Appendix. Oxygen vacancies in an undoped CeO₂ film on an Fe/FeO electrode

1. Statement and conventions

A resistive-memory stack holds an undoped CeO₂ film in contact with an electrode in which metallic Fe and its oxide FeO coexist. Oxygen passes freely between film and electrode, and the stack is in equilibrium at temperature T. The electrode takes oxygen from the film until the vacancy density in the film reaches a value fixed by T and by the free energy of the metal–oxide pair. This appendix derives that value twice.

The symbols are as follows.

k is the Boltzmann constant and q the elementary charge.
p₀ is the standard pressure of O₂, here 100000 Pa.
p is the O₂ pressure at which the gas would be in equilibrium with a given solid.
G is the free energy of formation of the electrode oxide from the metal and O₂ gas at p₀, counted per oxygen atom. It is negative.
[V] is the number density of doubly charged oxygen vacancies, and n is that of electrons in the film.
K_R is the reduction constant of the film, K_R = [V] n² p^(1/2), in units of density³ × pressure^(1/2).

The result to be shown is

[V] = (K_R/4)^(1/3) p₀^(−1/6) exp(−G/(3kT)),   (1)

for a film in which the defects are dilute and charge neutrality reads n = 2[V].

The numbers below belong to a model cell at T = 1000 K. It has an assumed G = −2.1 eV and an assumed free energy g_R = 4.0 eV for the reduction of the film, defined in section 3. The oxygen sites have the spacing given by the compiled lattice constant of CeO₂, 5.411 Å (Stimac 2024, room temperature presumed), which the model keeps at T. The densities obtained are those of the model.

2. First derivation: oxygen pressure and mass action

Step 1, the oxygen pressure of the electrode. Let the metal M form the oxide M_rO_s:

r M + (s/2) O₂ ⇌ M_rO_s.

For Fe/FeO, r = s = 1. Write μ_M and μ_ox for the free energies per metal atom and per formula unit of oxide. The gas is ideal, so the chemical potential of an O₂ molecule is

μ(O₂) = μ° + kT ln(p/p₀).

By its definition, the formation free energy per oxygen atom is

G = (μ_ox − r μ_M)/s − μ°/2.

Coexistence requires μ_ox = r μ_M + (s/2) μ(O₂). Dividing by s and subtracting μ°/2 gives

G = (kT/2) ln(p/p₀),

and therefore

p = p₀ exp(2G/kT).   (2)

The factor 2 arises because G counts one oxygen atom while p refers to a molecule with two. The stoichiometric numbers r and s have dropped out. The amounts of metal and oxide do not enter either, so p stays fixed while oxygen is taken up, as long as both phases remain.

For the model cell, equation (2) gives p = 6.81 × 10⁻¹⁷ Pa. This pressure expresses the oxygen chemical potential. The derivation does not require gas to be present in the stack, because the film and the electrode exchange oxygen through their contact.

Step 2, the reduction of the film. An oxygen ion that leaves its site as neutral oxygen leaves behind a vacancy of charge +2q and two electrons:

O (on its site) ⇌ V (charge +2q) + 2 e⁻ + ½ O₂.

For dilute vacancies and non-degenerate electrons, each chemical potential contains kT times the logarithm of the density. With standard parts μ_V° and μ_e° and a reference density c°, equilibrium reads

μ_O = μ_V° + kT ln([V]/c°) + 2μ_e° + 2kT ln(n/c°) + μ°/2 + (kT/2) ln(p/p₀).

In the dilute film the chemical potential μ_O of an oxygen ion on its site is a constant at fixed T. All terms that do not contain [V], n or p can thus be collected into one constant, and

[V] n² p^(1/2) = K_R(T).   (3)

This is the law of mass action. Two electrons appear in the reaction, hence the square of n. Half a molecule appears, hence the square root of p.

Step 3, neutrality. The film is undoped, and vacancies and electrons are the charged defects that count. Each vacancy carries +2q and each electron −q, so

n = 2[V].   (4)

Insertion in (3) gives 4[V]³ p^(1/2) = K_R. The left side rises steadily with [V], so there is one positive solution:

[V] = (K_R/4)^(1/3) p^(−1/6).   (5)

Step 4, the electrode sets the pressure. From (2),

p^(−1/6) = p₀^(−1/6) exp(−(1/6)(2G/kT)) = p₀^(−1/6) exp(−G/(3kT)).

Equation (5) then becomes equation (1). Since G is negative, the exponential exceeds 1: the film contains more vacancies on the electrode than under O₂ at p₀, provided it is dilute in both cases.

Independence of the standard pressure. Let p₀ be replaced by p₁. The standard chemical potential μ° grows by kT ln(p₁/p₀), so G changes to G − (kT/2) ln(p₁/p₀). The exponential in (1) is multiplied by (p₁/p₀)^(1/6), and the prefactor p₀^(−1/6) is multiplied by (p₁/p₀)^(−1/6). The product is unchanged, as it must be for a density that belongs to the contact of two solids.

3. Second derivation: counting arrangements of exchanged oxygen

This route moves oxygen atoms directly from the film into the electrode and finds the number for which the free energy is lowest. It uses neither the law of mass action nor a separate neutrality condition.

Step 1, the cost of a transfer. Take a piece of film with N cation sites and 2N oxygen sites. Remove v oxygen atoms from it. Each leaves two electrons, which occupy cation sites, at most one electron to a site. Let g_R be the free energy needed to take one oxygen atom from the film to O₂ gas at p₀ and to leave its two electrons in the film. This quantity includes vibrations and the internal states of the electrons, and excludes the entropy of choosing sites. Placing the oxygen atom in the electrode, where it turns metal into oxide, contributes G. The cost of one transfer is

Δ = g_R + G.

The gas reference cancels in this sum, because g_R contains +μ°/2 and G contains −μ°/2. In the model cell Δ = 1.90 eV.

Step 2, the number of arrangements. The v vacancies are distributed over 2N oxygen sites, and the 2v electrons over N cation sites. If all arrangements have the same energy, their number is

W(v) = C(2N, v) × C(N, 2v),

where C(m, j) is the binomial coefficient. Neutrality is contained in the count, since v vacancies come with 2v electrons. The probability of finding v vacancies is proportional to

P(v) = W(v) exp(−vΔ/kT).

Step 3, the most probable number. The ratio of successive terms is

P(v+1)/P(v) = [(2N−v)/(v+1)] × [(N−2v)(N−2v−1)/((2v+1)(2v+2))] × exp(−Δ/kT).

Each factor that contains v falls as v grows, so P has a single maximum, which lies where the ratio passes through 1. Let N and v be large at a fixed vacancy fraction x = v/(2N). The fraction of cation sites that hold an electron is 2v/N = 4x. The ratio equals 1 when

[(1−x)/x] × [(1−4x)/(4x)]² = exp(Δ/kT),

or, rearranged,

16x³ = (1−x)(1−4x)² exp(−Δ/kT).   (6)

Step 4, sharpness of the maximum. For a dilute film the logarithm of the ratio P(v+1)/P(v) is 3 ln(v*/v), where v* is the most probable number. Its slope at v* is −3/v*, so P is close to a Gaussian of variance v*/3 when v* is large. The relative width, 1/√(3v*), tends to zero as the piece of film grows. The mean density and the most probable density then agree.

A direct sum tests this step. Take an assumed small piece with N = 2000 and an assumed value exp(−Δ/kT) = 10⁻⁶. Summing over the values of v that carry weight gives a mean of 15.5 vacancies, while equation (6) gives 15.7.

Step 5, the dilute limit. For 4x ≪ 1 both brackets on the right of (6) tend to 1, so

x = [exp(−Δ/kT)/16]^(1/3).   (7)

With N_O for the density of oxygen sites, [V] = x N_O and

[V] = N_O 16^(−1/3) exp(−(g_R + G)/(3kT)).   (8)

Step 6, translation to K_R. The constant K_R describes the film in contact with O₂ gas. Repeat the count with gas at pressure p in place of the electrode. An oxygen atom delivered to the gas costs g_R + (kT/2) ln(p/p₀), and this takes the place of Δ. The dilute balance becomes

16x³ = exp(−g_R/kT) (p/p₀)^(−1/2).

The product that defines K_R, with n = 2[V], is

[V] n² p^(1/2) = 4 x³ N_O³ p^(1/2) = (N_O³/4) p₀^(1/2) exp(−g_R/kT).

The pressure has dropped out, which confirms that the product is a constant of the film:

K_R = (N_O³/4) p₀^(1/2) exp(−g_R/kT).   (9)

Solving (9) for the exponential and taking the cube root gives

N_O 16^(−1/3) exp(−g_R/(3kT)) = (K_R/4)^(1/3) p₀^(−1/6).

Insertion in (8) yields equation (1).

Numbers for the model cell. The fluorite cubic cell contains eight oxygen sites, so N_O = 8/a³ = 5.05 × 10²² cm⁻³, where a is the lattice constant. Equation (9) gives K_R = 7.06 × 10⁴⁹ cm⁻⁹ Pa^(1/2). From (1), the vacancy density is

[V] = 1.29 × 10¹⁹ cm⁻³,

which is a fraction x = 2.55 × 10⁻⁴ of the oxygen sites. The electron density is n = 2.58 × 10¹⁹ cm⁻³.

Dependence on temperature. Both G and g_R depend on T. By the Gibbs–Helmholtz relation, the derivative of (g_R + G)/kT with respect to 1/kT is the enthalpy h of one transfer from film to electrode. At fixed N_O, equation (8) therefore gives

d ln[V] / d(1/kT) = −h/3.

The apparent activation energy of the vacancy density is one third of the transfer enthalpy, because each transfer creates three mobile defects whose densities are tied together.

4. What each route assumes

Premises shared by both routes

Equilibrium with a persistent metal–oxide pair. Oxygen exchange between film and electrode has come to rest, FeO is treated as stoichiometric, and no further phase forms at the contact. Both Fe and FeO must still be present at the end. A film of thickness d that starts without vacancies gives up [V]d oxygen atoms per area, and the electrode loses as many metallic Fe atoms. For an assumed d = 50 nm this is 6.44 × 10¹³ cm⁻². An electrode with an assumed 10¹⁷ metallic Fe atoms per cm² loses the fraction 6.44 × 10⁻⁴ of them, so the pair persists. The FeO layer grows by [V]d a_F³/4, where a_F is the edge of its cubic cell with four formula units. The compiled value a_F = 4.334 Å (Kolorenč 2008, room temperature presumed) gives a growth of 0.0131 nm.

Dilute defects. Interactions between defects are neglected, in equation (6) as well as in equation (1). Equation (6) shows the effect of site filling, which equation (1) leaves out. Let x₀ be the dilute value (7). To first order in x₀, equation (6) gives

x = x₀ (1 − 3x₀).

The factor 3 is one third of 9, where 1 comes from the oxygen sites and 8 from the cation sites: (1−x)(1−4x)² = 1 − 9x to first order. In the model cell the full balance (6) lowers the vacancy density by the fraction 7.65 × 10⁻⁴. For a more strongly scavenging electrode with an assumed G = −3.4 eV, the dilute formula gives x₀ = 0.0390, while (6) gives x = 0.0348. Compared with the count that includes site filling, equation (1) overestimates the vacancy density there.

The plot below shows the vacancy fraction x against G from the dilute formula and from the full balance (6), with T = 1000 K and g_R = 4.0 eV held fixed. The two curves nearly coincide at the model cell's G and separate as G becomes more negative, where site filling holds the full result below the dilute one.

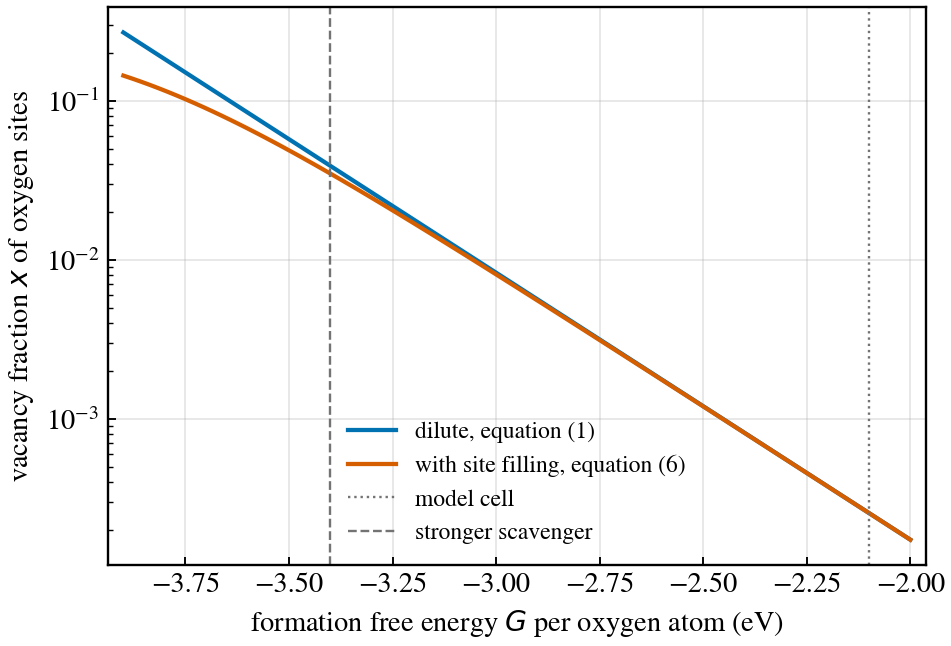

Vacancies and electrons as the charged defects. Dopants are absent and holes are left out. To test the second point, let a hole occupy an oxygen site, and let E_i be the free energy of making one electron and one hole, apart from the entropy of choosing sites. With N_O/2 cation sites per volume, mass action for the hole density n_h reads

n n_h = (N_O²/2) exp(−E_i/kT).

The model sets E_i equal to the compiled O 2p to Ce 4f gap, 3 eV (Fabien Tran 2019, temperature not stated). With n = 2[V] from (1), the ratio n_h/n is 1.46 × 10⁻⁹. Neutrality with holes reads 2[V] = n − n_h, so 2[V] and n differ by this fraction of n.

A neutral interior. Equation (1) gives the density where the film is locally neutral. Let φ be the electrostatic potential relative to the interior, y = qφ/kT, and c the density from (1). In equilibrium the vacancy density is c exp(−2y) and the electron density is 2c exp(y). The charge density is

ρ = qc [2 exp(−2y) − 2 exp(y)],

which is −6qcy for small y. Poisson's equation, with ε_s the static relative permittivity and ε₀ the vacuum permittivity, then gives y″ = y/λ² with

λ = √(ε_s ε₀ kT/(6q²c)).

A small disturbance at a surface decays inward over the length λ. The Lyddane–Sachs–Teller relation for a cubic crystal with one polar optical mode gives ε_s = ε_∞ (ν_LO/ν_TO)². The model takes the compiled values ε_∞ = 5.31 (Toward a consistent prediction of defect chemistry), ν_LO = 595 cm⁻¹ and ν_TO = 272 cm⁻¹ (SRNL-STI-2020-00011), all without a stated temperature. They give ε_s = 25.4 and λ = 1.25 nm, less than one twentieth of the film thickness d. In the disturbed layer the product of the vacancy density and the square of the electron density is still 4c³, because the factors exp(−2y) and exp(2y) cancel. The electrode thus fixes this product throughout the film, and local neutrality turns it into equation (1).

Premises of the first route

The first route assumes that O₂ at the pressure p is an ideal gas, and that vacancies and electrons obey the law of mass action. It does not specify where the electrons reside. They may occupy a band, if they are non-degenerate, or single cation sites, if they are dilute. All such detail is held in K_R, which enters as a given constant of the film at T. Neutrality is imposed as a separate equation.

Premises of the second route

The second route assumes a lattice with fixed numbers of sites, electrons localised on cation sites, no more than one electron per cation site, and equal energy for all arrangements. The last premise excludes binding between a vacancy and its electrons, as well as repulsion between vacancies. In return the route yields the prefactor of K_R in equation (9) and the site-filling factors in equation (6). The ideal gas enters in the translation to K_R; equation (8), written with the transfer free energy Δ, needs no property of the gas.

Where the routes meet

The exponent −G/(3kT) has a separate origin in each route. In the first, it is the product of the exponent 2G/kT of the electrode pressure and the power −1/6 with which the film responds to pressure. In the second, one transferred atom costs Δ and creates one vacancy and two electrons, so the cube of the density carries exp(−Δ/kT). Each route gives equation (1) under the shared premises together with its own.